## Committor of one-dimensional overdamped motion

### A. Premises and conventions

Let $x$ be a coordinate on the closed interval $[a,b]$, with $a<b$. Let $F(x)$ be the free energy along $x$, $D(x)$ the diffusion coefficient, $T$ the temperature and $\beta=1/(k_BT)$. The premises are:

1. $F$ and $D$ are twice continuously differentiable on $[a,b]$, and $D(x)>0$ there.
2. The motion is overdamped: $X_t$ is a continuous Markov process that obeys the Itô equation
$$dX_t=A(X_t)\,dt+\sqrt{2D(X_t)}\,dW_t, \tag{1}$$
where $W_t$ is a standard Wiener process with $\langle dW_t^2\rangle=dt$.
3. The Boltzmann density $e^{-\beta F}$ carries no probability flux.

Primes denote derivatives with respect to $x$. The process starts at $X_0=x$, and $\mathbb E_x$ and $\mathbb P_x$ denote the mean and the probability for this start. The first time at which $X_t$ equals $a$ or $b$ is called $\tau$. The committor is the probability of reaching $b$ before $a$,
$$q(x)=\mathbb P_x(X_\tau=b),\qquad q(a)=0,\quad q(b)=1. \tag{2}$$
The boundary values follow from the definition, since $\tau=0$ for a start at either end.

### B. The drift and the backward operator

The Fokker–Planck equation that belongs to (1) is $\partial_t p=-\partial_x J$ with the flux
$$J=Ap-(Dp)'. \tag{3}$$
Premise 3 requires $J=0$ for $p=e^{-\beta F}$. Because $(De^{-\beta F})'=(D'-\beta DF')e^{-\beta F}$, this fixes the drift:
$$A=D'-\beta DF'. \tag{4}$$

For a twice continuously differentiable function $f$, Itô's formula gives
$$df(X_t)=(\mathcal Lf)(X_t)\,dt+\sqrt{2D(X_t)}\,f'(X_t)\,dW_t,\qquad \mathcal Lf=Af'+Df''. \tag{5}$$
Inserting (4) and collecting terms turns $\mathcal L$ into a total derivative:
$$\mathcal Lf=(D'-\beta DF')f'+Df''=e^{\beta F}\left(De^{-\beta F}f'\right)'. \tag{6}$$
The last equality is the product rule applied to the three factors $D$, $e^{-\beta F}$ and $f'$.

Now integrate (5) from time 0 to the earlier of $t$ and $\tau$, written $t\wedge\tau$. Up to that time the process stays in $[a,b]$, where $\sqrt{2D}\,f'$ is bounded. The stochastic integral therefore has zero mean, and
$$\mathbb E_x\!\left[f(X_{t\wedge\tau})\right]=f(x)+\mathbb E_x\!\left[\int_0^{t\wedge\tau}(\mathcal Lf)(X_r)\,dr\right]. \tag{7}$$

### C. The equation for the committor

By the Markov property, the probability of ending at $b$ can be evaluated afresh from the position reached at time $t\wedge\tau$. Averaging over that position gives
$$q(x)=\mathbb E_x\!\left[q(X_{t\wedge\tau})\right]\qquad\text{for every }t\ge0. \tag{8}$$
Suppose for the moment that $q$ is twice continuously differentiable. Equations (7) and (8) then make the mean of the time integral of $\mathcal Lq$ vanish for every $t$. For $a<x<b$ the exit time is positive, because the paths are continuous. Dividing by $t$ and letting $t\to0$ gives $\mathcal Lq(x)=0$. This is the time-independent form of the backward Kolmogorov equation $\partial_t v=\mathcal Lv$. With (6), and after removal of the positive factor $e^{\beta F}$, it reads
$$\frac{d}{dx}\left[D(x)e^{-\beta F(x)}\frac{dq}{dx}\right]=0,\qquad q(a)=0,\quad q(b)=1. \tag{9}$$

The differentiability of $q$ was supposed. Section E removes this supposition by proving that the solution of (9) is the probability (2).

### D. Solution of the boundary-value problem

Let $u$ denote the solution of (9). One integration gives $De^{-\beta F}u'=C$ with a constant $C$, hence $u'=Ce^{\beta F}/D$. A second integration from $a$, with $u(a)=0$, gives $u(x)=C\int_a^x e^{\beta F(z)}/D(z)\,dz$. The condition $u(b)=1$ fixes $C=1/I$, where
$$I=\int_a^b\frac{e^{\beta F(z)}}{D(z)}\,dz. \tag{10}$$
The integrand is positive and continuous, so $0<I<\infty$. The solution is therefore unique:
$$u(x)=\frac{\displaystyle\int_a^x \frac{e^{\beta F(z)}}{D(z)}\,dz}{\displaystyle\int_a^b \frac{e^{\beta F(z)}}{D(z)}\,dz}. \tag{11}$$

### E. Proof that the solution is the committor

**The exit time is finite.** Define
$$w(x)=-\int_a^x\frac{e^{\beta F(y)}}{D(y)}\left[\int_a^y e^{-\beta F(z)}\,dz\right]dy. \tag{12}$$
Then $De^{-\beta F}w'=-\int_a^x e^{-\beta F(z)}dz$. Differentiating and multiplying by $e^{\beta F}$ gives $\mathcal Lw=-1$. With $f=w$, equation (7) becomes
$$\mathbb E_x[t\wedge\tau]=w(x)-\mathbb E_x\!\left[w(X_{t\wedge\tau})\right]\le 2\max_{[a,b]}|w|. \tag{13}$$
The bound does not depend on $t$. As $t\to\infty$, monotone convergence gives $\mathbb E_x[\tau]\le2\max|w|<\infty$, so $\tau$ is finite with probability one.

**The value of $u$ is the hitting probability.** The function $u$ is twice continuously differentiable, since $u'=e^{\beta F}/(DI)$, and it satisfies $\mathcal Lu=0$. Equation (7) with $f=u$ gives $u(x)=\mathbb E_x[u(X_{t\wedge\tau})]$. Because $0\le u\le1$ and $\tau$ is finite, dominated convergence permits the limit $t\to\infty$:
$$u(x)=\mathbb E_x[u(X_\tau)]=0\cdot\mathbb P_x(X_\tau=a)+1\cdot\mathbb P_x(X_\tau=b)=q(x). \tag{14}$$
Thus (11) is the committor under premises 1 to 3.

Two consequences follow directly. First, $q'=e^{\beta F}/(DI)>0$, so the committor increases strictly from $a$ to $b$. Second, a constant $D$ cancels between numerator and denominator of (11), so the committor then depends on $\beta F$ and the end points alone.

### F. Connection with the steady flux

Using (4), the flux (3) can be written as $J=-De^{-\beta F}(e^{\beta F}p)'$. Consider the density
$$p_s(x)=c_0\,[1-q(x)]\,e^{-\beta F(x)} \tag{15}$$
with a positive constant $c_0$. It equals $c_0e^{-\beta F(a)}$ at $a$ and vanishes at $b$. Its flux is
$$J_s=c_0De^{-\beta F}q'=\frac{c_0}{I}, \tag{16}$$
which does not depend on $x$. Hence $p_s$ is the stationary density for a source that maintains the value $c_0e^{-\beta F(a)}$ at $a$ and an absorbing boundary at $b$. The integral that normalises the committor is also the resistance to this flux.

### G. The parabolic top

Let $F$ have a unique maximum on $[a,b]$ at an interior point $x_m$, with $F''(x_m)=-K$ and $K>0$. Define the scaled distance from the top by
$$y=s\,(x-x_m),\qquad s=\sqrt{\frac{K}{2k_BT}}. \tag{17}$$

**A purely parabolic free energy.** If $F=F(x_m)-K(x-x_m)^2/2$ on all of $[a,b]$ and $D$ is constant, then $e^{\beta F}$ is proportional to $e^{-y^2}$. Since $\int_0^y e^{-t^2}dt=\tfrac{\sqrt\pi}{2}\operatorname{erf}(y)$, equation (11) gives
$$q(x)=\frac{\operatorname{erf}(y)-\operatorname{erf}(y_a)}{\operatorname{erf}(y_b)-\operatorname{erf}(y_a)},\qquad y_a=s(a-x_m),\quad y_b=s(b-x_m). \tag{18}$$
For $y_a\to-\infty$ and $y_b\to\infty$ this tends to $\tfrac12[1+\operatorname{erf}(y)]$.

**A general smooth barrier.** The same limit holds for general $F$ and $D$ when $T\to0$ at fixed $y$, with $F$, $D$ and the end points held fixed. To prove it, define
$$\varphi(x)=\frac{F(x_m)-F(x)}{(x-x_m)^2},\qquad \varphi(x_m)=\frac K2. \tag{19}$$
Taylor's theorem makes $\varphi$ continuous at $x_m$, and the uniqueness of the maximum makes it positive elsewhere. On the closed interval it therefore has a positive minimum $\varphi_0$. With $x=x_m+t/s$,
$$\beta\,[F(x_m)-F(x)]=\frac{2\varphi(x)}{K}\,t^2\ge\frac{2\varphi_0}{K}\,t^2. \tag{20}$$
At fixed $t$ the left side tends to $t^2$ and $D(x)$ tends to $D(x_m)$, because $s\to\infty$. The scaled integrand is bounded by an integrable Gaussian divided by the minimum of $D$. Dominated convergence then gives
$$q\!\left(x_m+\frac ys\right)\longrightarrow\frac{\int_{-\infty}^{y}e^{-t^2}dt}{\int_{-\infty}^{\infty}e^{-t^2}dt}=\frac{1+\operatorname{erf}(y)}2. \tag{21}$$
The factor $D(x_m)$ has cancelled. In the original coordinate the limiting law is
$$q(x)\simeq\frac12\left[1+\operatorname{erf}\!\left((x-x_m)\sqrt{\frac{K}{2k_BT}}\right)\right]. \tag{22}$$
Its slope at the top is $s/\sqrt\pi=\sqrt{K/(2\pi k_BT)}$.

### H. First correction for a symmetric double well

Take a constant $D$ and the quartic free energy
$$F(x)=\Delta F\left(1-\frac{x^2}{L^2}\right)^2,\qquad a=-L,\quad b=L, \tag{23}$$
with barrier height $\Delta F>0$. The end points are the two minima, and the top lies at $x_m=0$. The term of second order in $x$ is $-2\Delta F\,x^2/L^2$, so
$$K=\frac{4\Delta F}{L^2},\qquad s=\frac{\sqrt{2\beta\Delta F}}{L}. \tag{24}$$
With $y=sx$ and $\varepsilon=k_BT/(4\Delta F)$, the exponent is $\beta F=\beta\Delta F-y^2+\varepsilon y^4$. Since $F$ is even, half of the integral (10) lies on each side of the top, and (11) becomes
$$q(x)=\frac12+\frac{G(y)}{2G(Y)},\qquad G(y)=\int_0^y e^{-t^2+\varepsilon t^4}dt,\quad Y=sL=\frac1{\sqrt{2\varepsilon}}. \tag{25}$$

Expand $e^{\varepsilon t^4}$ to first order in $\varepsilon$. For $0\le t\le Y$ one has $\varepsilon t^4\le t^2/2$. The inequality $|e^z-1-z|\le z^2e^z/2$ for $z\ge0$ therefore bounds the remainder of the integral by $\tfrac12\varepsilon^2\int_0^\infty t^8e^{-t^2/2}dt$, which is $O(\varepsilon^2)$. Integration by parts gives
$$\int_0^y t^4e^{-t^2}dt=\frac{3\sqrt\pi}{8}\operatorname{erf}(y)-\frac{2y^3+3y}{4}\,e^{-y^2}. \tag{26}$$
Consequently, at fixed $y$,
$$G(y)=\frac{\sqrt\pi}2\left(1+\frac{3\varepsilon}4\right)\operatorname{erf}(y)-\frac{\varepsilon}{4}(2y^3+3y)e^{-y^2}+O(\varepsilon^2). \tag{27}$$
In $G(Y)$, extending the first two terms of the expansion to infinity changes them by $e^{-Y^2}=e^{-1/(2\varepsilon)}$ times at most a power of $Y$. This vanishes faster than any power of $\varepsilon$ as $\varepsilon\to0$, so $G(Y)=\tfrac{\sqrt\pi}{2}(1+\tfrac{3\varepsilon}{4})+O(\varepsilon^2)$. Division gives
$$q(x)=\frac{1+\operatorname{erf}(y)}2-\frac{k_BT}{16\sqrt\pi\,\Delta F}\,y\,(2y^2+3)\,e^{-y^2}+O(\varepsilon^2). \tag{28}$$
To first order in $\varepsilon$, the quartic term lowers the committor for $x>0$ and raises it for $x<0$.

### I. Numerical illustration: a silica bead in an optical double well

Consider a silica bead in water at 298 K, held in an optical double-well trap. The coordinate $x$ is the position of the bead's centre along the line through the two minima. The model assumes overdamped motion with constant $D$ and the quartic free energy (23), with an assumed barrier of 6 $k_BT$ and an assumed distance $L$ = 300 nm from the top to each minimum. Because $D$ is constant, its value is not needed.

Equation (24) gives the barrier curvature $K$ = 1.10 × 10⁻⁶ N/m and the length $1/s$ = 86.6 nm. The table compares the full integral (25), the parabolic law (22) and the corrected law (28) without its remainder, for three starting positions to the right of the top.

| $x$ (nm) | Full integral | Parabolic law | With first correction |
|---:|---:|---:|---:|
| 25 | 0.6523 | 0.6585 | 0.6535 |
| 50 | 0.7817 | 0.7929 | 0.7840 |
| 100 | 0.9350 | 0.9488 | 0.9386 |

At all three positions the first correction brings the parabolic law closer to the full integral. By symmetry, the committor at $-x$ is one minus its value at $x$.

The starting position $x$ is varied from the top to the right-hand minimum, and the plot shows the two approximate committors minus the full integral, with the barrier fixed at 6 $k_BT$ and $L$ at 300 nm. The first correction removes most of the parabolic law's excess near the top. Farther out it removes less, and the two curves merge as both errors vanish towards the minimum.

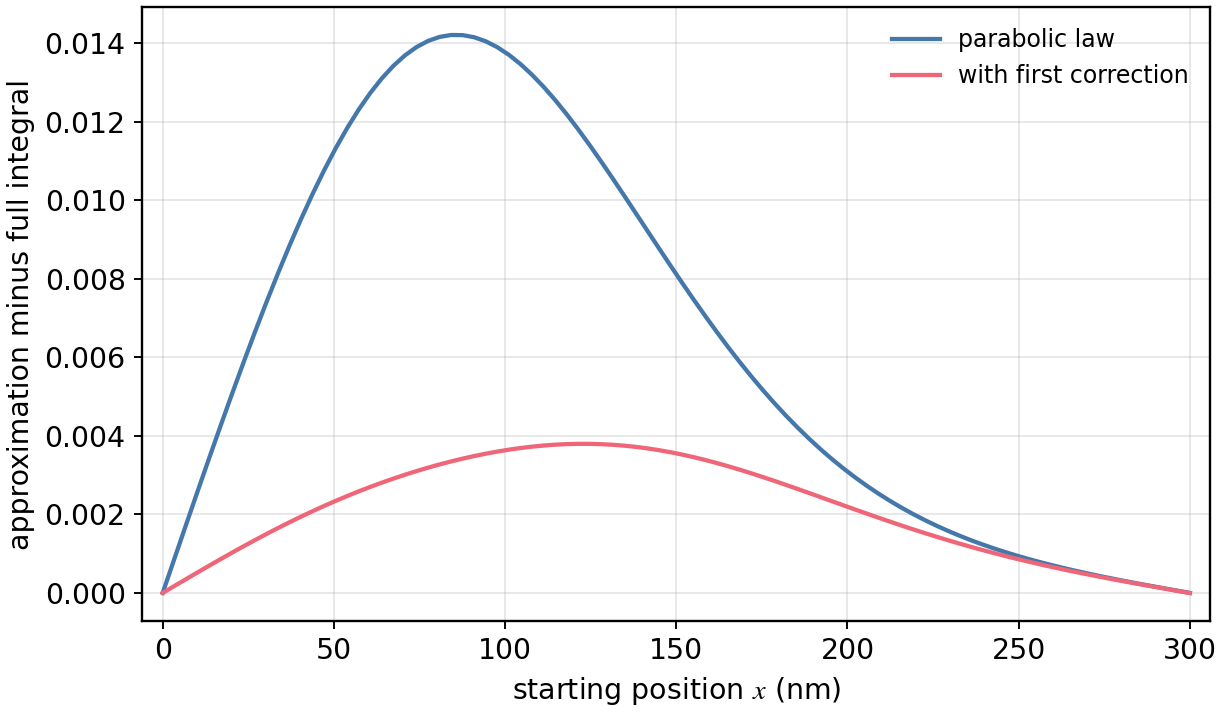

Now let the bead be released 400 times, independently, from $x$ = 50 nm, each run ending at the first minimum reached. The number of runs that end in the right-hand minimum is binomial, with mean $Nq$ and standard deviation $\sqrt{Nq(1-q)}$, where $N$ is the number of releases. The full integral predicts a mean of 312.7 and a standard deviation of 8.3. The parabolic law predicts a mean of 317.2. In this model the two predicted means differ by less than one standard deviation of the count.